\section{The constant-derivative assumption in the Chebyshev error bound for the Boys function}

\subsection{Conventions and the bound}

The Boys function of integer order $n\ge 0$ is
\begin{equation}
F_n(x)=\int_0^1 t^{2n}e^{-xt^2}\,dt ,\qquad x\ge 0 .
\label{eq:boys}
\end{equation}
It is positive and decreases with both $x$ and $n$. Differentiation under the integral sign and evaluation at the origin give
\begin{equation}
\frac{d^kF_n}{dx^k}=(-1)^kF_{n+k}(x),\qquad F_n(0)=\frac{1}{2n+1}.
\label{eq:deriv}
\end{equation}
The inequality $e^{-st^2}\ge e^{-s}$ for $s\ge0$ and $0\le t\le1$, and the extension of the integral to infinity for $x>0$, give respectively
\begin{equation}
F_n(x)\le e^{s}F_n(x+s),\qquad
F_n(x)\le\frac{\Gamma(n+\tfrac12)}{2x^{n+1/2}} .
\label{eq:ineq}
\end{equation}

Consider an interval $[x_L,x_L+h]$ with $x_L\ge0$ and centre $x_C=x_L+h/2$. Let $P$ be the polynomial of degree at most $m$, with $m\ge1$, that agrees with $F_n$ at the Chebyshev nodes
\begin{equation}
x_j=x_C-\frac h2\cos\theta_j,\qquad
\theta_j=\frac{(2j+1)\pi}{2m+2},\qquad j=0,\dots,m .
\label{eq:nodes}
\end{equation}
Each order $n$ has its own polynomial. Errors are absolute errors, and the nodal values and the arithmetic are taken to be free of rounding. We write $N=n+m+1$.

The interpolation remainder at $x$ is the divided difference $F_n[x_0,\dots,x_m,x]$ multiplied by the node polynomial
\begin{equation}
\omega(x)=\prod_{j=0}^m(x-x_j)
=2\left(\frac h4\right)^{m+1}T_{m+1}\!\left(\frac{2(x-x_C)}{h}\right),
\label{eq:omega}
\end{equation}
where $T_{m+1}$ is the Chebyshev polynomial of the first kind, whose leading coefficient is $2^m$. Since $F_n$ has continuous derivatives of every order, the Hermite--Genocchi formula expresses the divided difference as an average of the derivative of order $m+1$, divided by $(m+1)!$. With Eq.~\eqref{eq:deriv},
\begin{equation}
F_n(x)-P(x)=\frac{(-1)^{m+1}\omega(x)}{(m+1)!}\,\langle F_N(\xi)\rangle,
\qquad
\xi=\sum_{j=0}^m\lambda_jx_j+\lambda_{m+1}x .
\label{eq:remainder}
\end{equation}
The brackets denote the uniform average over the simplex of $m+2$ weights $\lambda_i\ge0$ with unit sum. For $x$ in the interval, the point $\xi$ lies in the interval too.

There $|T_{m+1}|\le1$ and $F_N(\xi)\le F_N(0)=1/(2N+1)$, so that
\begin{equation}
|F_n(x)-P(x)|\le B=\frac{2\,(h/4)^{m+1}}{(m+1)!\,(2n+2m+3)} .
\label{eq:bound}
\end{equation}
The Taylor polynomial of degree $m$ about $x_C$ obeys Eq.~\eqref{eq:remainder} with all nodes merged at $x_C$. Its node polynomial $(x-x_C)^{m+1}$ reaches the modulus $(h/2)^{m+1}$, and its bound is therefore $2^mB$. Setting $B$ equal to a tolerance $\varepsilon$ gives the admissible width and the number of equal intervals that cover a range $[0,X]$:
\begin{equation}
h_0=4\left[\frac{(m+1)!\,(2N+1)\,\varepsilon}{2}\right]^{1/(m+1)},
\qquad K_0=\left\lceil\frac{X}{h_0}\right\rceil .
\label{eq:uniform}
\end{equation}
At fixed $X$, $n$ and $m$, the count $K_0$ grows as $\varepsilon^{-1/(m+1)}$ for $\varepsilon\to0$.

\subsection{Where the assumption enters}

Equation~\eqref{eq:bound} is an inequality valid on every interval in $x\ge0$. To read $B$ as the error, $2^m$ as the gain over the Taylor polynomial and $K_0$ as the size that the grid needs is to assume that the derivative $F_N$ keeps the constant value $F_N(0)$. This assumption enters at the step from Eq.~\eqref{eq:remainder} to Eq.~\eqref{eq:bound}, where $\langle F_N(\xi)\rangle$ is replaced by $1/(2N+1)$.

The other estimate in that step, $|T_{m+1}|\le1$, loses nothing. For fixed weights, $\xi$ increases with $x$, because $\partial\xi/\partial x=\lambda_{m+1}\ge0$. The average $\langle F_N(\xi)\rangle$ thus decreases with $x$ and is largest at $x=x_L$. At the same point $|T_{m+1}|=1$, so both factors of the remainder take their largest modulus at the left end. The maximum error on the interval is consequently
\begin{equation}
E=F_n(x_L)-P(x_L)=\rho B,\qquad
\rho=(2N+1)\,\langle F_N(\xi)\rangle_{x=x_L} .
\label{eq:rho}
\end{equation}
The assumption amounts to $\rho=1$, and the whole difference between the bound and the maximum error is contained in the factor $\rho<1$.

\subsection{The first correction}

To evaluate $\rho$ we expand $F_N$ about the mean of $\xi$. The uniform distribution on the simplex has the moments
\begin{equation}
\langle\lambda_i\rangle=\frac1{m+2},\qquad
\langle\lambda_i\lambda_k\rangle=\frac{1+\delta_{ik}}{(m+2)(m+3)} .
\label{eq:simplex}
\end{equation}
Let $S_1$ be the sum of the displacements of the $m+2$ points $x_0,\dots,x_m,x_L$ from $x_C$, and $S_2$ the sum of their squares. Then
\begin{equation}
\langle\xi-x_C\rangle=\frac{S_1}{m+2},\qquad
\langle(\xi-x_C)^2\rangle=\frac{S_1^2+S_2}{(m+2)(m+3)} .
\label{eq:moments}
\end{equation}
For $m\ge1$ the angles of Eq.~\eqref{eq:nodes} satisfy $\sum_j\cos\theta_j=0$ and $\sum_j\cos^2\theta_j=(m+1)/2$. Adding the displacement $-h/2$ of the left end gives $S_1=-h/2$ and $S_2=(m+3)h^2/8$. The mean $\bar x$ and the variance $\sigma^2$ of $\xi$ follow:
\begin{equation}
\bar x=x_L+\kappa h,\qquad
\kappa=\frac{m+1}{2(m+2)},\qquad
\sigma^2=\frac{(m+1)(m+4)}{8(m+2)^2(m+3)}\,h^2 .
\label{eq:mean}
\end{equation}

Taylor's theorem with the Lagrange remainder gives
\begin{equation}
F_N(\xi)=F_N(\bar x)-(\xi-\bar x)F_{N+1}(\bar x)
+\tfrac12(\xi-\bar x)^2F_{N+2}(\xi'),
\label{eq:expand}
\end{equation}
with $\xi'$ between $\xi$ and $\bar x$. The linear term averages to zero. The quadratic term is nonnegative, and monotonicity together with the first of the inequalities~\eqref{eq:ineq} gives
\begin{equation}
F_{N+2}(\xi')\le F_N(x_L)\le e^{\kappa h}F_N(\bar x).
\label{eq:chain}
\end{equation}
Averaging Eq.~\eqref{eq:expand} therefore encloses $\rho$ from both sides:
\begin{equation}
\rho_1\le\rho\le(1+\eta)\,\rho_1,\qquad
\rho_1=(2N+1)\,F_N(x_L+\kappa h),\qquad
\eta=\tfrac12\sigma^2e^{\kappa h}.
\label{eq:bracket}
\end{equation}
The first correction thus consists in evaluating the derivative at $\bar x$ in place of the origin. The corrected maximum error is
\begin{equation}
E_1=\rho_1B=\frac{2\,(h/4)^{m+1}}{(m+1)!}\,
F_{n+m+1}\!\left(x_L+\frac{m+1}{2(m+2)}\,h\right),
\label{eq:corrected}
\end{equation}
and $E$ exceeds it by at most the fraction $\eta$, which is of order $h^2$ and independent of $n$ and $x_L$.

On the first interval, $x_L=0$, the expansion of $F_N(\kappa h)$ by Eq.~\eqref{eq:deriv} gives
\begin{equation}
\rho=1-\frac{m+1}{2(m+2)}\,\frac{2n+2m+3}{2n+2m+5}\,h+O(h^2).
\label{eq:first}
\end{equation}
Hence $E/B\to1$ on this interval as $h\to0$, and the constant in Eq.~\eqref{eq:bound} cannot be lowered in a bound that covers all intervals and widths. On an interval with fixed $x_L>0$, by contrast, $\rho$ tends to $(2N+1)F_N(x_L)<1$, so the correction survives refinement of the grid. The second of the inequalities~\eqref{eq:ineq} shows that it suppresses the error at least as fast as a power of the position:
\begin{equation}
\rho_1\le\frac{\Gamma(N+\tfrac32)}{\bar x^{\,N+1/2}} .
\label{eq:far}
\end{equation}

\subsection{Consequences for the gain and for the grid}

The argument that led to Eq.~\eqref{eq:rho} also places the maximum Taylor error $E_T$ at the left end. With the nodes merged at $x_C$, the sums are $S_1=-h/2$ and $S_2=h^2/4$. Equation~\eqref{eq:moments} then gives the same mean $\bar x$ as before and the smaller variance
\begin{equation}
\sigma_T^2=\frac{m+1}{4(m+2)^2(m+3)}\,h^2 .
\label{eq:sigmaT}
\end{equation}
Both averages of $F_N$ lie between $F_N(\bar x)$ and $(1+\eta)F_N(\bar x)$, so $E_T/E$ differs from $2^m$ by at most a factor $1+\eta$. For small $h$ each average equals $F_N(\bar x)$ plus half its variance times $F_{N+2}(\bar x)$, up to terms of order $h^3$. Their quotient gives
\begin{equation}
\frac{E_T}{E}=2^m\left[1-\frac{(m+1)\,h^2}{16(m+2)(m+3)}\,
\frac{F_{N+2}(\bar x)}{F_N(\bar x)}+O(h^3)\right].
\label{eq:gain}
\end{equation}
The first correction cancels from the gain, which changes at second order in $h$.

The decay of $\rho$ allows the intervals to widen with $x$. Define the decreasing function $g$, with $g(0)=1$, and a sequence of break points by
\begin{equation}
g(x)=\bigl[(2N+1)F_N(x)\bigr]^{1/(m+1)},\qquad
b_0=0,\qquad b_{i+1}=b_i+\frac{h_0}{g(b_i)} .
\label{eq:graded}
\end{equation}
On $[b_i,b_{i+1}]$ we have $B=\varepsilon/g(b_i)^{m+1}$, while $\xi\ge b_i$ implies $\rho\le g(b_i)^{m+1}$. Every interval of this graded grid therefore has $E\le\varepsilon$.

Let $K$ be the smallest index with $b_K\ge X$. The monotonicity of $g$ and the inequality $y\ge1+\ln y$ for $y>0$ give
\begin{equation}
1+\ln\frac{g(b_{i+1})}{g(b_i)}
\le\frac{g(b_{i+1})}{g(b_i)}
\le\frac1{h_0}\int_{b_i}^{b_{i+1}}g(x)\,dx\le1 .
\label{eq:step}
\end{equation}
We sum the upper estimate over all $K$ intervals, which cover $[0,X]$, and the lower estimate over the first $K-1$, which lie inside it. The logarithms telescope, and $g(b_{K-1})\ge g(X)$, so that
\begin{equation}
\frac{J}{h_0}\le K\le\frac{J}{h_0}+1+\ln\frac1{g(X)},
\qquad J=\int_0^Xg(x)\,dx .
\label{eq:count}
\end{equation}
Neither $J$ nor $g(X)$ depends on $\varepsilon$. The count still grows as $\varepsilon^{-1/(m+1)}$, and the correction multiplies its prefactor by $J/X<1$.

\subsection{Size of the correction for d shells in a TiO$_2$ cluster}

For two s-type Gaussians with exponents $\alpha$ and $\beta$ at $\mathbf A$ and $\mathbf B$, the attraction integral for a nucleus at $\mathbf C$ is
\begin{equation}
\int\frac{e^{-\alpha|\mathbf r-\mathbf A|^2}e^{-\beta|\mathbf r-\mathbf B|^2}}
{|\mathbf r-\mathbf C|}\,d^3r
=\frac{2\pi}{p}\,e^{-\alpha\beta|\mathbf A-\mathbf B|^2/p}\,
F_0\bigl(p\,|\mathbf Q-\mathbf C|^2\bigr),
\label{eq:nuclear}
\end{equation}
where $p=\alpha+\beta$ and $\mathbf Q=(\alpha\mathbf A+\beta\mathbf B)/p$. A Cartesian d function is a linear combination of an s-type Gaussian and its second derivatives with respect to the centre. A pair of d functions thus brings up to four derivatives of Eq.~\eqref{eq:nuclear}, and by Eq.~\eqref{eq:deriv} the orders $n=0,\dots,4$. When both functions belong to one primitive shell at a distance $R$ from the nucleus, the argument is $x=2\alpha R^2$.

The model cluster is built on a tetragonal cell with the compiled lattice constants of rutile, $a=4.59308$~\AA{} and $c=2.95889$~\AA{} (Burdett 1987). We assume four sites in it: Ti$_0$ at the origin, O at $(ua,ua,0)$ with an assumed $u=0.3$, Ti$_1$ at $(0,0,c)$ and Ti$_2$ at $(a/2,a/2,c/2)$. The atom Ti$_0$ carries a primitive d shell with the assumed exponent $\alpha=0.2\,a_0^{-2}$, where $a_0$ is the Bohr radius. The arguments at the three neighbouring nuclei, and the corrections found there, are those of this model.

We choose the degree $m=5$, the tolerance $\varepsilon=1 \times 10^{-10}$ and the range $X=20$. Beyond $X$, the function $F_n$ is replaced by $\Gamma(n+\tfrac12)/(2x^{n+1/2})$. For $n\le4$ and $x>7/2$, the substitution $t^2=1+s$ and the inequality $1+s\le e^s$ bound the error of this replacement by
\begin{equation}
\int_1^\infty t^{2n}e^{-xt^2}\,dt
\le\frac{e^{-x}}2\int_0^\infty(1+s)^{7/2}e^{-xs}\,ds
\le\frac{e^{-x}}{2x-7}.
\label{eq:tail}
\end{equation}
The right-hand side decreases with $x$ and equals $6.2 \times 10^{-11}$ at $X$, which is below $\varepsilon$.

Because $F_N$ decreases with $N$, a grid that meets the tolerance for $n=0$ meets it for the higher orders. For $n=0$, Eq.~\eqref{eq:uniform} gives $h_0=0.3525$ and $K_0=57$, so the uniform grid has the width $h=X/K_0=0.3509$. With this width $\kappa h=0.150$ and $\eta=0.00123$. Table~\ref{tab:rho} lists $B$ and the factor $\rho_1$ on the intervals that contain the four arguments. By Eq.~\eqref{eq:bracket}, the true factor $\rho$ exceeds each listed factor by at most $0.12$ per cent of its value.

The factor $\rho_1$ falls by several orders of magnitude as the interval moves away from the origin, faster for $n=4$ than for $n=0$, and at large $x_L$ it approaches the power-law bound of Eq.~\eqref{eq:far}. The figure shows the factor and this bound against $x_L$ for $m=5$ and $h=0.3509$, with the bound cut off at the value 1 that a constant derivative would give. The points mark the intervals of the four nuclei, from left to right Ti$_0$, O, Ti$_1$ and Ti$_2$.

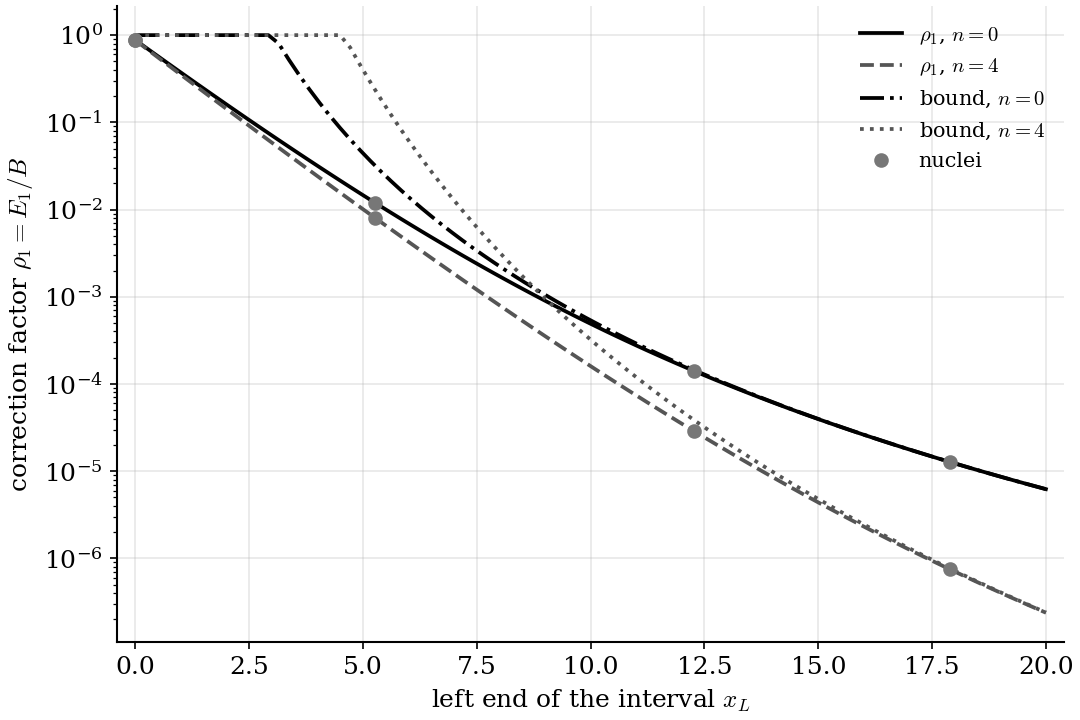

\begin{table}[ht]
\centering
\caption{The bound $B$ and the correction factor $\rho_1$ for the model cluster on the uniform grid. Each factor refers to the interval containing the argument $x=2\alpha R^2$ of that nucleus; the corrected maximum error on the interval is $\rho_1B$.}
\label{tab:rho}
\begin{tabular}{lccccc}
\hline
 & & Ti$_0$ & O & Ti$_1$ & Ti$_2$\\
\hline
$R$ (\AA) & & $0$ & $1.95$ & $2.96$ & $3.57$\\
$x$ & & $0$ & $5.42$ & $12.5$ & $18.2$\\
\hline
$n$ & $B$ & $\rho_1$ & $\rho_1$ & $\rho_1$ & $\rho_1$\\
\hline
0 & $9.73 \times 10^{-11}$ & $0.878$ & $0.0120$ & $1.40 \times 10^{-4}$ & $1.28 \times 10^{-5}$\\
1 & $8.44 \times 10^{-11}$ & $0.876$ & $0.0104$ & $8.23 \times 10^{-5}$ & $5.29 \times 10^{-6}$\\
2 & $7.44 \times 10^{-11}$ & $0.874$ & $0.00935$ & $5.35 \times 10^{-5}$ & $2.49 \times 10^{-6}$\\
3 & $6.66 \times 10^{-11}$ & $0.873$ & $0.00860$ & $3.79 \times 10^{-5}$ & $1.30 \times 10^{-6}$\\
4 & $6.03 \times 10^{-11}$ & $0.872$ & $0.00803$ & $2.86 \times 10^{-5}$ & $7.49 \times 10^{-7}$\\
\hline
\end{tabular}
\end{table}

The attraction to the shell's own nucleus has $x=0$ for any exponent. This is the left end of the first interval, where by Eq.~\eqref{eq:rho} the interpolation error of each $F_n$ takes its maximum $E$ on that interval. The correction lowers this maximum below $B$ by $12.2$ per cent for $n=0$ and by $12.8$ per cent for $n=4$; the linear term of Eq.~\eqref{eq:first} gives $13.0$ and $13.7$ per cent. Direct evaluation of $F_0(0)-P(0)$ gives $\rho=0.8787$, between the limits $0.8779$ and $0.8790$ of Eq.~\eqref{eq:bracket}. For the same interval and order, Eq.~\eqref{eq:gain} changes the gain over the Taylor polynomial from $32$ to $31.98$.

At the neighbouring nuclei the correction is larger. On the interval of the oxygen nucleus, $B$ exceeds the corrected maximum error by a factor of $83.5$ for $n=0$ and $125$ for $n=4$. On the interval of Ti$_2$ the factors are $7.8 \times 10^{4}$ and $1.3 \times 10^{6}$.

For the graded grid with $n=0$, quadrature gives $J=7.44$, so that $J/X=0.372$, and the end value is $g(X)=0.137$. By Eq.~\eqref{eq:count}, between $22$ and $24$ graded intervals hold the orders 0 to 4 within $\varepsilon$ on $[0,X]$, against the $57$ equal intervals obtained with a constant derivative.